DEPOLARISATION FIELD OF A POLAR LAYER IN SERIES WITH A DIELECTRIC INTERLAYER

PROBLEM

A uniformly polarised layer of thickness t_F and background relative permittivity ε_b lies on a charge-free dielectric interlayer of thickness t_D and relative permittivity ε_D. The two layers fill the gap between two metal electrodes, which are joined by a wire.

(a) Derive the conditions that determine the fields in the two layers.
(b) Find the fields and the potential in the short-circuited stack.
(c) Find the electrode charges, and express the field in the polar layer through the capacitances of the layers.
(d) Recover the result by minimising the electrostatic energy.
(e) Find the limiting forms, and the condition for the field in the polar layer to stay within a prescribed limit.
(f) Determine the effect of an applied voltage and of a fixed interface charge.
(g) Evaluate the results for a model of HfZrO₄ on SiO₂.

PREMISES AND CONVENTIONS

SI units are used, and ε₀ is the vacuum permittivity. The z axis is normal to the layers and points from the bottom electrode to the top electrode. The field E, the displacement D and the polarisation P denote z components and carry signs. The potential φ is defined by E = −dφ/dz. Charges, capacitances and energies are taken per unit area. The subscript F labels the polar layer and the subscript D the interlayer.

Premise 1 (geometry). The bottom electrode fills z < 0, the interlayer 0 < z < t_D, the polar layer t_D < z < L, and the top electrode z > L, where L = t_D + t_F. The stack is static and laterally infinite, and no quantity depends on the lateral coordinates x and y.

Premise 2 (polar layer). In the polar layer

D = ε₀ε_b E + P.   (1)

Here P is directed along z, is independent of position, and is held at a given value of either sign. The positive constant ε_b describes the whole response to the field at that fixed P. The total polarisation D − ε₀E is therefore P + ε₀(ε_b − 1)E, and P is the part that remains at zero field.

Premise 3 (interlayer). The interlayer is a linear dielectric with a positive constant ε_D:

D = ε₀ε_D E.   (2)

Premise 4 (no free charge). Both layers are insulating. There is no free charge inside them or on their common interface.

Premise 5 (electrodes). The electrodes are ideal conductors. E and D vanish inside them, and their charges lie in sheets at z = 0 and z = L. They have equal work functions, and no interface carries a dipole layer. The potential is thus continuous, and the applied voltage is V = φ(0) − φ(L). A short circuit means V = 0.

SOLUTION

(a) Conditions on the fields

Step 1. The field is normal to the layers. A static field has zero curl. With no dependence on x and y, this gives dE_x/dz = 0 and dE_y/dz = 0 in each layer. The tangential components are continuous across every boundary and vanish in the electrodes, so they vanish throughout the stack.

Step 2. The field is uniform in each layer. Gauss's law in one dimension reads dD/dz = ρ, where ρ is the density of free charge. By Premise 4, ρ = 0, so D is constant within each layer. Since ε_b, ε_D and P are constants, equations (1) and (2) then make E constant within each layer. Call its values E_F and E_D.

Step 3. The displacement is continuous. Apply Gauss's law to a flat box that encloses a piece of the interface z = t_D. The displacement just above the interface minus that just below it equals the free sheet charge, which is zero by Premise 4. Hence D has one value in both layers:

ε₀ε_b E_F + P = ε₀ε_D E_D.   (3)

Step 4. The voltage drops add. The potential is continuous, so φ(0) − φ(L) is the integral of E from 0 to L. With the uniform fields of Step 2,

E_F t_F + E_D t_D = V.   (4)

Equations (3) and (4) are two linear equations for E_F and E_D. Write (3) as ε₀ε_b E_F − ε₀ε_D E_D = −P. The determinant of the pair is then ε₀S, where

S = ε_b t_D + ε_D t_F.   (5)

The length S is positive, so the solution exists and is unique.

(b) Fields and potential

Step 5. Solve for a general voltage. Multiply (3) by t_D and substitute E_D t_D = V − E_F t_F from (4):

ε₀ε_b t_D E_F + P t_D = ε₀ε_D (V − E_F t_F).

Collecting the terms in E_F gives ε₀S E_F = ε₀ε_D V − P t_D, so

E_F = (ε₀ε_D V − P t_D)/(ε₀S).   (6)

Likewise, multiply (3) by t_F and substitute E_F t_F = V − E_D t_D:

ε₀ε_b (V − E_D t_D) + P t_F = ε₀ε_D t_F E_D.

Collecting the terms in E_D gives

E_D = (ε₀ε_b V + P t_F)/(ε₀S).   (7)

Step 6. Impose the short circuit. With V = 0, equations (6) and (7) become

E_F = −P t_D/[ε₀(ε_b t_D + ε_D t_F)],   (8)

E_D = P t_F/[ε₀(ε_b t_D + ε_D t_F)].   (9)

Equation (8) is the required result. The factor that multiplies P is negative, so E_F opposes the polarisation for either sign of P. It is called the depolarisation field. The field in the interlayer points along P, and the ratio of the two magnitudes is |E_D|/|E_F| = t_F/t_D.

The short circuit thus removes the sum of the two voltage drops without removing either drop. Indeed, if E_F were zero, (4) with V = 0 would make E_D zero, and (3) would then require P = 0.

Step 7. Find the potential. Choose φ(0) = 0. In the interlayer φ(z) = −E_D z, so the potential of the interface is

φ_i = −E_D t_D = −P t_D t_F/(ε₀S).   (10)

In the polar layer φ(z) = φ_i − E_F (z − t_D). At the top electrode this gives φ(L) = φ_i − E_F t_F, which is zero by (8) and (10), as the short circuit requires. The profile is a triangle with its apex at the interface. The apex is a minimum for P > 0 and a maximum for P < 0.

(c) Charges and capacitances

Step 8. Find the electrode charges. Apply Gauss's law to a flat box around z = 0. Since D vanishes in the metal, the bottom electrode carries the charge Q = D. The same argument at z = L gives the charge −Q on the top electrode. From (2) and (9), at short circuit,

Q = fP,   with   f = ε_D t_F/S.   (11)

For positive thicknesses 0 < f < 1. Solving (1) for the field, with D = Q, gives

E_F = (Q − P)/(ε₀ε_b) = −(1 − f)P/(ε₀ε_b).   (12)

The polarisation P places a bound charge +P on the upper face of the polar layer and −P on its lower face. The electrodes on these two sides carry −fP and +fP. They therefore compensate the fraction f of the bound charge. The remainder (1 − f)P, acting in a medium of permittivity ε₀ε_b, produces the depolarisation field. Since 1 − f = ε_b t_D/S, equation (12) agrees with (8).

Step 9. Introduce the capacitances. Define C_F = ε₀ε_b/t_F and C_D = ε₀ε_D/t_D. Over a common denominator their sum is

C_F + C_D = ε₀S/(t_F t_D).   (13)

Equations (10), (11) and (8) then take the forms

φ_i = −P/(C_F + C_D),   f = C_D/(C_F + C_D),

E_F = −P/[t_F (C_F + C_D)].   (14)

The capacitances add because the wire holds both electrodes at one potential. The bound charge −P at the interface is coupled to that potential through C_D below it and through C_F above it, so the two layers act in parallel on this charge.

Step 10. Check against the field of the total charge. A medium with uniform total polarisation carries a bound charge equal to that polarisation on its upper face, and the opposite charge on its lower face. Adding free and bound charges on each of the three planes, and using Q = ε₀ε_D E_D = ε₀ε_b E_F + P, gives the following.

At z = 0:
σ₁ = Q − ε₀(ε_D − 1)E_D = ε₀E_D = P t_F/S.

At z = t_D:
σ₂ = ε₀(ε_D − 1)E_D − P − ε₀(ε_b − 1)E_F = ε₀(E_F − E_D) = −P(t_F + t_D)/S.

At z = L:
σ₃ = −Q + P + ε₀(ε_b − 1)E_F = −ε₀E_F = P t_D/S.

A sheet of charge σ in vacuum produces the field +σ/(2ε₀) above it and −σ/(2ε₀) below it. The three charges sum to zero, so their field vanishes inside both electrodes, as Premise 5 demands. A point in the polar layer lies above the first two sheets and below the third. The field there is

(σ₁ + σ₂ − σ₃)/(2ε₀) = −P t_D/(ε₀S),

which reproduces (8) in sign and magnitude.

(d) Energy

Step 11. Write the energy as a function of the electrode charge. Remove the wire and let the electrodes carry arbitrary charges Q and −Q. Steps 2 and 3 still hold, with D = Q, so E_D = Q/(ε₀ε_D) and E_F = (Q − P)/(ε₀ε_b). Equation (4) gives the voltage

V(Q) = Q/C_D + (Q − P)/C_F.   (15)

Moving a charge dQ from the top electrode to the bottom electrode at fixed P takes the work V dQ. Define the electrostatic energy

W(Q) = ½ε₀ε_D E_D² t_D + ½ε₀ε_b E_F² t_F = Q²/(2C_D) + (Q − P)²/(2C_F).   (16)

Differentiation gives dW/dQ = V(Q), so changes of W equal this work. The wire lets charge pass freely between the electrodes without a source doing work, and the equilibrium charge is therefore the one that minimises W.

Step 12. Minimise. The first term of (16) is least at Q = 0 and the second at Q = P, so for P ≠ 0 they cannot vanish together. Completing the square in Q gives

W(Q) = P²/[2(C_F + C_D)] + ½(1/C_F + 1/C_D)(Q − fP)²,   (17)

with f = C_D/(C_F + C_D). The coefficient of the square is positive, so the minimum lies at Q = fP. This is (11), and inserting it in (12) returns (8). The value at the minimum is the depolarisation energy

W_dep = P²/[2(C_F + C_D)] = P² t_D t_F/(2ε₀S) = −½P E_F t_F.   (18)

Step 13. Check by building up the polarisation. Raise the polarisation quasi-statically from 0 to P with the wire in place. In an increment dP′ the field does the work E_F dP′ per unit volume on the displaced bound charge. By (8), the work done against the field per unit area is

−E_F t_F dP′ = [t_D t_F/(ε₀S)] P′ dP′.

The integral from 0 to P is P² t_D t_F/(2ε₀S), in agreement with (18). This energy is positive for P ≠ 0 and is the same for +P and −P.

(e) Limiting forms and scaling

Step 14. Reduce the result to one variable. Define

r = C_F/C_D = ε_b t_D/(ε_D t_F).

Then S = ε_D t_F (1 + r) and f = 1/(1 + r), and (8) becomes

E_F = −[P/(ε₀ε_b)] r/(1 + r).   (19)

The derivative of r/(1 + r) is 1/(1 + r)², which is positive. At fixed P and ε_b the depolarisation field therefore grows in magnitude when the interlayer is made thicker, when its permittivity is lowered, or when the polar layer is made thinner.

The interlayer enters (19) through the quotient t_D/ε_D, so two interlayers with the same quotient give the same E_F. Multiplying both thicknesses by a common factor leaves r, E_F and E_D unchanged, while φ_i and W_dep are multiplied by that factor.

Step 15. Take the limits. As t_D → 0 at fixed t_F, r → 0 and f → 1. The electrodes then compensate the whole bound charge, and E_F → 0. To first order in r,

E_F ≈ −P t_D/(ε₀ε_D t_F).   (20)

The right side of (20) is (1 + r) times that of (19), so this form overestimates the magnitude by the fraction r.

As r → ∞, f → 0 and E_F → −P/(ε₀ε_b). By (12) this is the field of the polar layer with uncharged electrodes. Since r/(1 + r) < 1, the magnitude |P|/(ε₀ε_b) is an upper bound on |E_F| at short circuit.

Step 16. Relate the two fields. Multiply the magnitude of (8) by ε_b and the magnitude of (9) by ε_D, and add. The factor S cancels:

ε_b |E_F| + ε_D |E_D| = |P|/ε₀.   (21)

At fixed P and fixed permittivities, any change of thickness that lowers the depolarisation field thus raises the field in the interlayer. As t_D → 0, |E_D| tends to |P|/(ε₀ε_D), while the voltage drop E_D t_D tends to zero.

Step 17. Impose a limit on the field. Let E_lim be a prescribed positive value, and require |E_F| ≤ E_lim. Multiplying this inequality by ε₀S and using (8) gives |P| t_D ≤ ε₀E_lim (ε_b t_D + ε_D t_F), or

t_D (|P| − ε₀ε_b E_lim) ≤ ε₀ε_D t_F E_lim.

If |P| ≤ ε₀ε_b E_lim, the left side is not positive, and every thickness satisfies the requirement. If |P| > ε₀ε_b E_lim, division by the bracket gives

t_D ≤ t_max = ε₀ε_D t_F E_lim/(|P| − ε₀ε_b E_lim).   (22)

In this second case the largest permitted interlayer thickness is proportional to t_F and to ε_D. A stack at the limit stays within it, when its polar layer is thinned, if and only if t_D/ε_D is reduced at least in the same proportion.

(f) Applied voltage and interface charge

Step 18. Apply a voltage. For this part replace the wire by a voltage source. Equation (6) shows that E_F is the sum of the depolarisation field (8) and the term ε_D V/S, which is independent of P. The two cancel at

V₀ = P t_D/(ε₀ε_D) = P/C_D.   (23)

At this voltage the whole drop lies across the interlayer, so E_D = P/(ε₀ε_D) and Q = P.

Step 19. Add an interface charge. Relax Premise 4 by placing a fixed, uniform free sheet charge σ_i at z = t_D. The box of Step 3 now gives

ε₀ε_b E_F + P − ε₀ε_D E_D = σ_i.

This is (3) with P replaced by P − σ_i, and (4) is unchanged. The same replacement in (6) and (7) therefore solves the problem:

E_F = [ε₀ε_D V − (P − σ_i) t_D]/(ε₀S),

E_D = [ε₀ε_b V + (P − σ_i) t_F]/(ε₀S).   (24)

At V = 0 both fields vanish when σ_i = P, because the free charge then cancels the bound charge −P on the same plane. If the polarisation is now reversed to −P while that charge stays in place, the field becomes E_F = 2P t_D/(ε₀S). It opposes the reversed polarisation and has twice the magnitude of (8).

More generally, at equal V and equal σ_i, equation (24) gives

E_F(+P) − E_F(−P) = −2P t_D/(ε₀S).   (25)

This difference contains neither V nor σ_i. For P ≠ 0 and t_D > 0, no fixed voltage or fixed interface charge can therefore remove the field from both polarisation states.

The range of validity of (8) is that of Premises 1 to 5 with V = 0. Equations (24) and (25) hold under the same premises at any V, with the sheet σ_i as the one exception to Premise 4.

(g) Numerical illustration

Take a model of 10 nm of HfZrO₄ on 1 nm of SiO₂ that obeys Premises 1 to 5. Its assumed parameters are ε_b = 30 for the polar layer, ε_D = 4 for the interlayer, and P = +0.1 C/m². The field limit is assumed to be E_lim = 1 MV/cm. All the values below are results of this model.

From (5),

S = 30 nm + 40 nm = 70 nm.

Equations (8), (9) and (10) give

E_F = −1.61 MV/cm,
E_D = 16.1 MV/cm,
φ_i = −1.61 V.

The voltage drops are E_F t_F = −1.61 V and E_D t_D = 1.61 V. They sum to zero, as (4) requires.

The capacitances are C_F = 0.0266 F/m² and C_D = 0.0354 F/m², so r = 0.75 and f = 0.571. By (11) the bottom electrode carries Q = 0.0571 C/m², which leaves P − Q = 0.0429 C/m² uncompensated. By (18) the depolarisation energy is W_dep = 0.0807 J/m².

The upper bound of Step 15 is 3.76 MV/cm, and |E_F| reaches the fraction r/(1 + r) = 0.429 of it. The first-order form (20) gives −2.82 MV/cm, which overestimates the magnitude by 75 percent. By (23), an applied voltage V₀ = 2.82 V would cancel the field in the polar layer.

Since ε₀ε_b E_lim = 0.0266 C/m² is smaller than P, condition (22) applies and gives t_max = 0.482 nm. At that thickness, by (21), the field in the interlayer would rise to 20.7 MV/cm. The given interlayer is thicker than t_max. The short-circuited model stack therefore exceeds the assumed limit, with a depolarisation field of magnitude 1.61 MV/cm directed against the polarisation.

The magnitude |E_F| of the depolarisation field is plotted against the interlayer thickness t_D on logarithmic axes, at fixed t_F = 10 nm, ε_b = 30, ε_D = 4 and P = 0.1 C/m². The full result (8) follows the first-order form (20) for thin interlayers, crosses E_lim at t_max = 0.482 nm, and levels off towards the upper bound of 3.76 MV/cm for thick ones. The two limiting forms meet at t_D = 1.33 nm, where r = 1 and the field is half the bound.

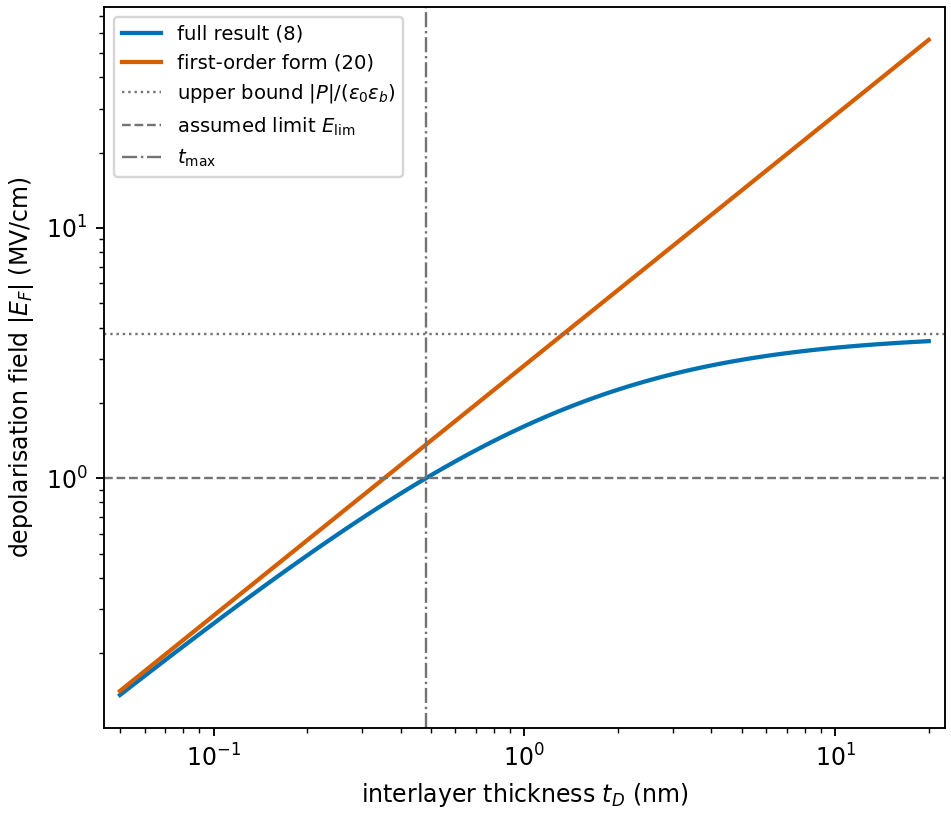

